# Split C-V mobility at finite drain bias: the assumption of one mobility along the channel

## Where the assumption enters

**Student:** The split C-V method divides a drain current, measured at a small drain voltage $V_d$, by an inversion charge measured at $V_d=0$. In strong inversion, with gate voltage $V_g$ and threshold voltage $V_t$, the apparent mobility is supposed to be

$$\mu_{\rm app}=\mu\left[1-\frac{V_d}{2(V_g-V_t)}\right].\tag{1}$$

I object to the single $\mu$ in this formula. I sweep the gate to learn how the mobility depends on the charge, and the drain bias makes the charge vary along the channel. How can I also suppose that the mobility is the same from source to drain?

**Lecturer:** We will derive Eq. (1) so that the supposition is used in one line, and then redo that line. Take a p-channel transistor of width $W$ and length $L$, with source and body grounded. Define the overdrive and the drain bias as positive quantities,

$$u=V_t-V_g,\qquad v=-V_d,$$

so that $v/u=V_d/(V_g-V_t)$. Let $y$ run from the source at $y=0$ to the drain at $y=L$. Let $\varphi(y)$ be minus the quasi-Fermi potential of the holes, measured from the source, so that $\varphi$ rises from $0$ to $v$. Write $Q$ for the magnitude of the hole charge per area and $I$ for the magnitude of the drain current. There are five premises.

1. The channel is long and uniform, and the state is steady. There is no series resistance, gate current or junction current, so the whole drain bias falls across the channel and the same $I$ passes every cross-section.

2. The channel is in strong inversion from end to end, with $0<v<u$. The depletion charge, and with it $V_t$, is the same at every point, and the hole charge follows the linear law below, in which $C_{\rm ox}$ is the oxide capacitance per area.

$$Q=C_{\rm ox}(u-\varphi).\tag{2}$$

3. The gate-to-channel capacitance, integrated over gate voltage from the off state at $V_d=0$, returns the mobile charge $Q_0=C_{\rm ox}u$, with no contribution from traps.

4. Transport is local and linear: the mobility does not depend on the field along the channel, and the current is given by Eq. (3). Since $\varphi$ is a quasi-Fermi potential, this expression contains drift and diffusion together.

$$I=W\mu Q\,\frac{d\varphi}{dy}.\tag{3}$$

5. The mobility has the same value at every point of the channel.

Premises 1 to 4 stay in force throughout. Your objection is to premise 5.

**Student:** Doesn't it enter as soon as you integrate Eq. (3)?

**Lecturer:** That integration uses the constancy of $I$, which is premise 1. Multiply by $dy$ and integrate from source to drain:

$$I=\frac{W}{L}\int_0^v \mu\,Q\,d\varphi.\tag{4}$$

The apparent mobility is defined as the mobility that a uniform sheet of charge $Q_0$ would need in order to carry this current at this bias. With premises 2 and 3,

$$\mu_{\rm app}\equiv\frac{L\,I}{W\,Q_0\,v}=\frac{1}{u\,v}\int_0^v\mu\,(u-\varphi)\,d\varphi.\tag{5}$$

The mobility is still under the integral. Premise 5 enters now, when I take it outside. The remaining integral is $uv-v^2/2$, so $\mu_{\rm app}=\mu\,[1-v/(2u)]$, which is Eq. (1). The current is carried by a mean charge $C_{\rm ox}(u-v/2)$, and we have divided it by a charge that is larger by $C_{\rm ox}v/2$.

**Student:** That mean looks suspicious too. It would be the average along the channel if $\varphi$ were linear in $y$, but Eq. (3) makes $\varphi$ steeper where the charge is smaller.

**Lecturer:** The mean in Eq. (4) is taken over potential, and $Q$ is linear in potential whatever the shape of $\varphi(y)$. The average over position is a different quantity. At constant mobility Eq. (3) gives $dy\propto Q\,d\varphi$, so

$$\frac1L\int_0^L Q\,dy=\frac{\int_0^v Q^2\,d\varphi}{\int_0^v Q\,d\varphi}=C_{\rm ox}\left[u-\frac v2+\frac{v^2}{12\,(u-v/2)}\right].$$

The two averages differ at second order in $v$. Equation (5) needs the one over potential, and so we can drop premise 5 without solving for $\varphi(y)$.

## The first correction

**Student:** Then something has to replace premise 5.

**Lecturer:** Let the mobility be a smooth, positive function of the local charge. Label that charge by the local overdrive $w=Q/C_{\rm ox}=u-\varphi$, which falls from $u$ at the source to $u-v$ at the drain. The quantity we want to extract is $\mu(u)$, the mobility that belongs to the measured charge $Q_0$.

**Student:** And if the mobility depends on the field normal to the interface instead of on the charge?

**Lecturer:** Take an effective normal field of the form $(Q_d+\eta Q)/\varepsilon_s$, where $Q_d$ is the magnitude of the depletion charge per area, $\varepsilon_s$ the permittivity of the semiconductor and $\eta$ a constant weight. Premise 2 holds $Q_d$ fixed. A function of that field is therefore a function of $w$, and the case is covered.

Now define $g(w)=w\,\mu(w)$, so that $C_{\rm ox}\,g$ is the local sheet conductance. Equation (5) becomes

$$\mu_{\rm app}=\frac{1}{u\,v}\int_{u-v}^{u}g(w)\,dw.\tag{6}$$

Expand the integrand about the source end, with primes for derivatives with respect to the argument:

$$g(u-\varphi)=g(u)-\varphi\,g'(u)+\tfrac12\varphi^2g''(u)+\dots$$

The averages of $\varphi$ and $\varphi^2$ over the interval from $0$ to $v$ are $v/2$ and $v^2/3$. Dividing by $\mu(u)=g(u)/u$ gives

$$\frac{\mu_{\rm app}}{\mu(u)}=1-\frac v2\,\frac{g'(u)}{g(u)}+\frac{v^2}{6}\,\frac{g''(u)}{g(u)}+O(v^3).\tag{7}$$

To separate the charge from the mobility, introduce the logarithmic slope of the mobility curve at the source,

$$s=\frac{d\ln\mu}{d\ln Q}=\frac{u\,\mu'(u)}{\mu(u)}.\tag{8}$$

Then $g'/g=(1+s)/u$. For the next coefficient use $g''/g=(g'/g)'+(g'/g)^2$, which equals $[s(1+s)+u\,s']/u^2$. The result is

$$\frac{\mu_{\rm app}}{\mu(u)}=1-\frac{v}{2u}-s\,\frac{v}{2u}+\frac{v^2}{6u^2}\left[s(1+s)+u\,\frac{ds}{du}\right]+O(v^3).\tag{9}$$

The term $-v/(2u)$ is the one in Eq. (1). The term $-s\,v/(2u)$ is the first correction from dropping premise 5. For a constant mobility $s$ vanishes identically and Eq. (1) returns.

**Student:** I expected the correction to be of second order. The charge changes by a small amount, the mobility changes by a small amount in response, and small times small should be $v^2$.

**Lecturer:** The conductance is the product of the mobility and the charge, so their relative changes add. At the middle of the potential drop the charge is lower than at the source by the fraction $v/(2u)$. By the definition of $s$, the mobility there is lower by the fraction $s\,v/(2u)$, to first order. The conductance is multiplied by

$$\left(1-\frac{v}{2u}\right)\left(1-s\,\frac{v}{2u}\right)=1-(1+s)\,\frac{v}{2u}+O(v^2).$$

Your product of two small quantities is the cross term. Each factor also contributes a linear term of its own.

**Student:** Then I will lower the drain bias until Eq. (1) becomes right.

**Lecturer:** Lowering $v$ brings $\mu_{\rm app}$ toward $\mu(u)$, since both linear terms go to zero. But their ratio is $s$, which does not contain $v$. In the limit $v\to0$ the actual error is $1+s$ times the error that Eq. (1) predicts. Equation (1) gives the leading error to a small relative tolerance when $|s|\ll1$, and that is a condition on the mobility curve which no choice of drain bias can supply.

## The sign of the error

**Student:** For $s<-1$ your formula makes the apparent mobility too high. The drain bias has removed charge from every point beyond the source, and you claim that the channel conducts better.

**Lecturer:** For $s<-1$ the mobility rises by a larger fraction than the charge falls, so $g$ increases toward the drain. You can see the consequence in Eq. (6) without expanding. If $g(w)>g(u)$ for all $w$ between $u-v$ and $u$, the integral exceeds $v\,g(u)$, and $\mu_{\rm app}>\mu(u)$. If $g(w)<g(u)$ over that interval, the inequality is reversed.

**Student:** Wouldn't a conductance that falls with charge give the transistor a negative output resistance?

**Lecturer:** Differentiate the current, $I=(W/L)\,C_{\rm ox}\int_{u-v}^{u}g\,dw$, with respect to each bias:

$$\frac{\partial I}{\partial v}=\frac WL\,C_{\rm ox}\,g(u-v),\qquad \frac{\partial I}{\partial u}=\frac WL\,C_{\rm ox}\,\bigl[g(u)-g(u-v)\bigr].\tag{10}$$

The output conductance is the first expression. It is positive because the charge and the mobility at the drain are positive. The derivative that changes sign is the second one, the slope of the current against overdrive. Dividing it by $I$ gives

$$\frac{\partial\ln I}{\partial u}=\frac{1+s}{u}+O(v),$$

so the whole first-order error in Eq. (9) can be written as $-(v/2)\,\partial\ln I/\partial u$. To this order the apparent mobility is too low where the current rises with overdrive and too high where it falls. At a maximum of the current the linear error vanishes.

## The size of the correction

**Student:** My device is a germanium pMOSFET with an equivalent oxide thickness $t_{\rm eq}$ of 1 nm, measured at a drain voltage of −20 mV. Neither the oxide nor the germanium appears in Eq. (9). Where have they gone?

**Lecturer:** The oxide capacitance cancelled in Eq. (5), and it returns when you convert overdrive to hole density, $p=C_{\rm ox}u/q$, with $q$ the elementary charge. By convention the equivalent thickness refers to a relative permittivity $\kappa$ of 3.9, so $C_{\rm ox}=\kappa\varepsilon_0/t_{\rm eq}$. Your gate then induces 2.16 × 10¹³ holes per cm² for each volt of overdrive. The drain bias lowers the mean density by $C_{\rm ox}v/(2q)$, which is 2.16 × 10¹¹ cm⁻². The small parameter $v/(2u)$ is this decrement divided by $p$.

The semiconductor enters through the function $\mu(w)$. To get numbers I assume a model law in which two reciprocal mobilities add, one proportional to $1/Q$ and one to $Q^2$:

$$\frac1{\mu}=\frac{1}{3\mu_p}\left(\frac2x+x^2\right),\qquad\text{that is,}\qquad \mu=\mu_p\,\frac{3x}{2+x^3},\qquad x=\frac{w}{u_p}.\tag{11}$$

The assumed parameters are a mobility $\mu_p$ of 400 cm²/(V s) and an overdrive $u_p$ of 0.5 V. The numbers that follow from them belong to this model of your transistor and are not properties of germanium. Applying Eq. (8), now with $x=u/u_p$ taken at the source,

$$s=\frac{2(1-x^3)}{2+x^3},\qquad \frac{ds}{dx}=-\frac{18x^2}{(2+x^3)^2}.\tag{12}$$

The slope falls steadily from $1$ at small $x$ toward $-2$ at large $x$. It passes through zero at $x=1$, where the mobility has its maximum $\mu_p$.

**Student:** If the first correction can be as large as the term it corrects, I have no reason to trust the series after it.

**Lecturer:** For this law we can check the series against the full integral. The function to be integrated is $g=\mu_p u_p\,3x^2/(2+x^3)$, and $3x^2/(2+x^3)$ is the derivative of $\ln(2+x^3)$. With $d=v/u_p$, Eq. (6) gives the closed form

$$\frac{\mu_{\rm app}}{\mu(u)}=\frac{2+x^3}{3x^2d}\,\ln\frac{2+x^3}{2+(x-d)^3}.\tag{13}$$

At your drain bias $d$ is 0.040. The table lists the relative error $\mu_{\rm app}/\mu(u)-1$ at five overdrives: the term of Eq. (1), the first correction, their sum, and the value from Eq. (13).

| $u$ (V) | $p$ (cm⁻²) | $s$ | $-v/(2u)$ (%) | $-sv/(2u)$ (%) | Sum (%) | Eq. (13) (%) |
|---|---|---|---|---|---|---|
| 0.2 | 4.31 × 10¹² | 0.907 | -5.00 | -4.53 | -9.53 | -9.28 |
| 0.3 | 6.47 × 10¹² | 0.708 | -3.33 | -2.36 | -5.69 | -5.66 |
| 0.5 | 1.08 × 10¹³ | 0 | -2.00 | 0 | -2.00 | -2.05 |
| 0.7 | 1.51 × 10¹³ | -0.735 | -1.43 | 1.05 | -0.38 | -0.41 |
| 1.0 | 2.16 × 10¹³ | -1.400 | -1.00 | 1.40 | 0.40 | 0.39 |

In the first row the model's mobility is 232.6 cm²/(V s). Equation (1) predicts a reading of 220.9 cm²/(V s), whereas the full integral gives 211.0 cm²/(V s). In the third row, at the mobility maximum, the first correction vanishes. In the last row it outweighs the term of Eq. (1), and the error is positive. The first-order error changes sign at $s=-1$, which by Eq. (12) means $x^3=4$, or an overdrive of 0.794 V.

The last two columns differ most in the first row, by 0.250 percentage points. The second-order term of Eq. (9) accounts for 0.243 points of that. The first correction and the term of Eq. (1) are both linear in $v/u$, with ratio $s$, while the next term carries one more power of $v/u$.

**Student:** Suppose I want the error in the first row held to 1 % with no correction applied. Does premise 5 change the drain bias I should choose?

**Lecturer:** Set the magnitude of the first-order error equal to your tolerance $\delta$. That gives $v=2u\,\delta/|1+s|$. With premise 5 you would choose 4.0 mV, but the model requires 2.1 mV.

## What dividing by the bracket achieves

**Student:** I would rather keep my bias and divide the data by the bracket in Eq. (1). Even if that is incomplete, removing one of the two linear terms must be an improvement.

**Lecturer:** Call the divided value $\mu_c=\mu_{\rm app}/[1-v/(2u)]$. By Eq. (9), its first-order error relative to $\mu(u)$ is $-s\,v/(2u)$, while that of the undivided value is $-(1+s)\,v/(2u)$. The division helps when $|s|<|1+s|$, which means $s>-1/2$. For $s<-1/2$ the two linear terms were cancelling in part, and removing one of them leaves a larger error than before.

In the model the boundary lies at $x^3=2$, an overdrive of 0.630 V. In the last row of the table, the division turns an error of 0.39 % into one of 1.41 %.

**Student:** Then the procedure is circular. To correct the mobility I need $s$, and $s$ is the slope of the curve that I am trying to measure.

**Lecturer:** You can remove the linear error without knowing $s$. Write $u_m=u-v/2$ for the overdrive at the middle of the potential drop. Since $\int_{u-v}^{u}w\,dw=v\,u_m$, Eq. (6) shows that

$$\mu_c=\frac{L\,I}{W\,C_{\rm ox}u_m\,v}=\frac{\int_{u-v}^{u}w\,\mu(w)\,dw}{\int_{u-v}^{u}w\,dw}.\tag{14}$$

The divided value is thus a charge-weighted mean of the mobility over the charges present in the channel. We have been comparing that mean with the mobility at one end of the interval. Expand $g$ about $u_m$ instead. The odd powers of $w-u_m$ integrate to zero, and the average of $(w-u_m)^2$ is $v^2/12$, so

$$\mu_c=\mu(u_m)\left[1+\frac{v^2}{24}\,\frac{g''(u_m)}{g(u_m)}+O(v^4)\right].\tag{15}$$

There is no linear term. To first order, $\mu_c$ is the mobility at the charge $C_{\rm ox}u_m$, and the correction $-s\,v/(2u)$ is the result of plotting it at the charge $C_{\rm ox}u$.

**Student:** So I have to shift the charge twice, once in the denominator and once on the horizontal axis.

**Lecturer:** Yes. Pair the current measured at $V_g$ with the zero-bias charge measured at $V_g-V_d/2$, and plot the quotient against that same charge. For your device that gate voltage is more positive by 10 mV, and the density is lower by the 2.16 × 10¹¹ cm⁻² found earlier.

In the first row of the table, $\mu_c$ is in error by -4.51 % if you assign it to $u$. Assigned to $u_m$, it is in error by 0.071 % according to the closed form, and the second-order term of Eq. (15) gives 0.071 %. This is the largest remaining error among the five rows.

The relative error of the extracted mobility is plotted here against overdrive for the model of Eq. (11), with $u_p$ = 0.5 V and $v$ = 20 mV. Equation (1) predicts a negative error everywhere, but the full error of $\mu_{\rm app}$ changes sign near $s=-1$, and dividing by the bracket alone makes its magnitude larger beyond about 0.63 V, where $s=-1/2$. Assigned to $u_m$, the same divided values stay close to zero error over the whole range.

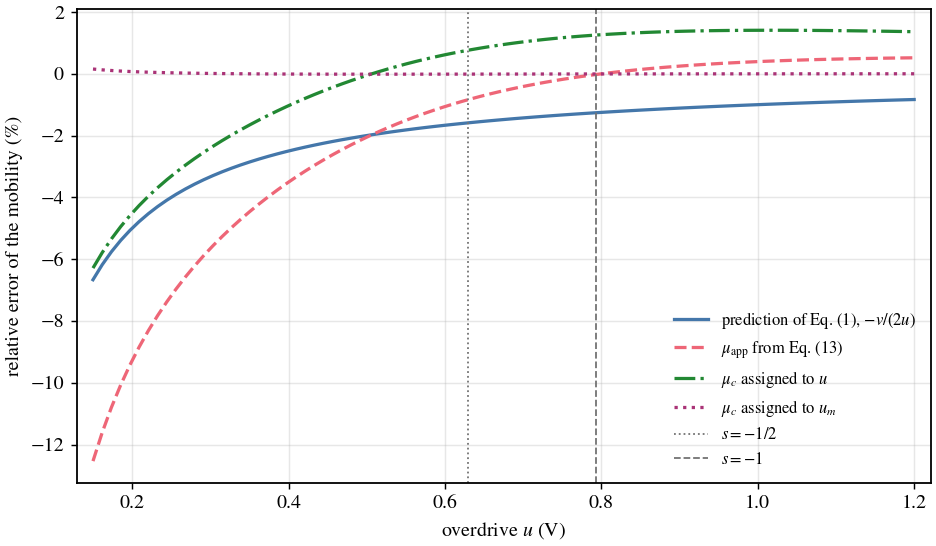

**Student:** At the mobility maximum $s$ is zero, so there at least I could skip the shift of the axis.

**Lecturer:** You could for the height of the maximum, to first order, but its position would be wrong. By Eq. (15) the curve $\mu_c(u)$ is the true curve displaced by $v/2$, so it peaks at $u_p+v/2$. The undivided curve is

$$\mu_{\rm app}(u)=\mu(u-v/2)\left(1-\frac{v}{2u}\right)+O(v^2),$$

and its second factor rises with $u$, which pushes the maximum further out. Equation (12) gives $ds/dx=-2$ at $x=1$, so near the maximum $d\ln\mu/dw=-2(w-u_p)/u_p^2$. Setting the logarithmic derivative of $\mu_{\rm app}$ to zero, to first order in $v$,

$$-\frac{2\,(u-v/2-u_p)}{u_p^2}+\frac{v}{2u_p^2}=0,\qquad\text{so}\qquad u=u_p+\frac{3v}{4}.$$

At your bias this is a displacement of 15.0 mV, and maximising the closed form for $\mu_{\rm app}$ gives 14.9 mV. Dividing by the bracket of Eq. (1) reduces the displacement to 10.0 mV, and moving the axis by $v/2$ removes that remainder to first order.

**Student:** Then Eq. (1) survives without premise 5, provided I say which mobility stands in front of the bracket.

**Lecturer:** Under premises 1 to 4, with a mobility that is a smooth function of the local charge, it holds to first order in the drain bias if $\mu$ is the mobility at the mean charge $Q_0-C_{\rm ox}|V_d|/2$. If $\mu$ is to be the mobility at the measured charge $Q_0$, it becomes

$$\mu_{\rm app}=\mu(Q_0)\left[1-\left(1+\left.\frac{d\ln\mu}{d\ln Q}\right|_{Q_0}\right)\frac{V_d}{2(V_g-V_t)}+O(V_d^2)\right].$$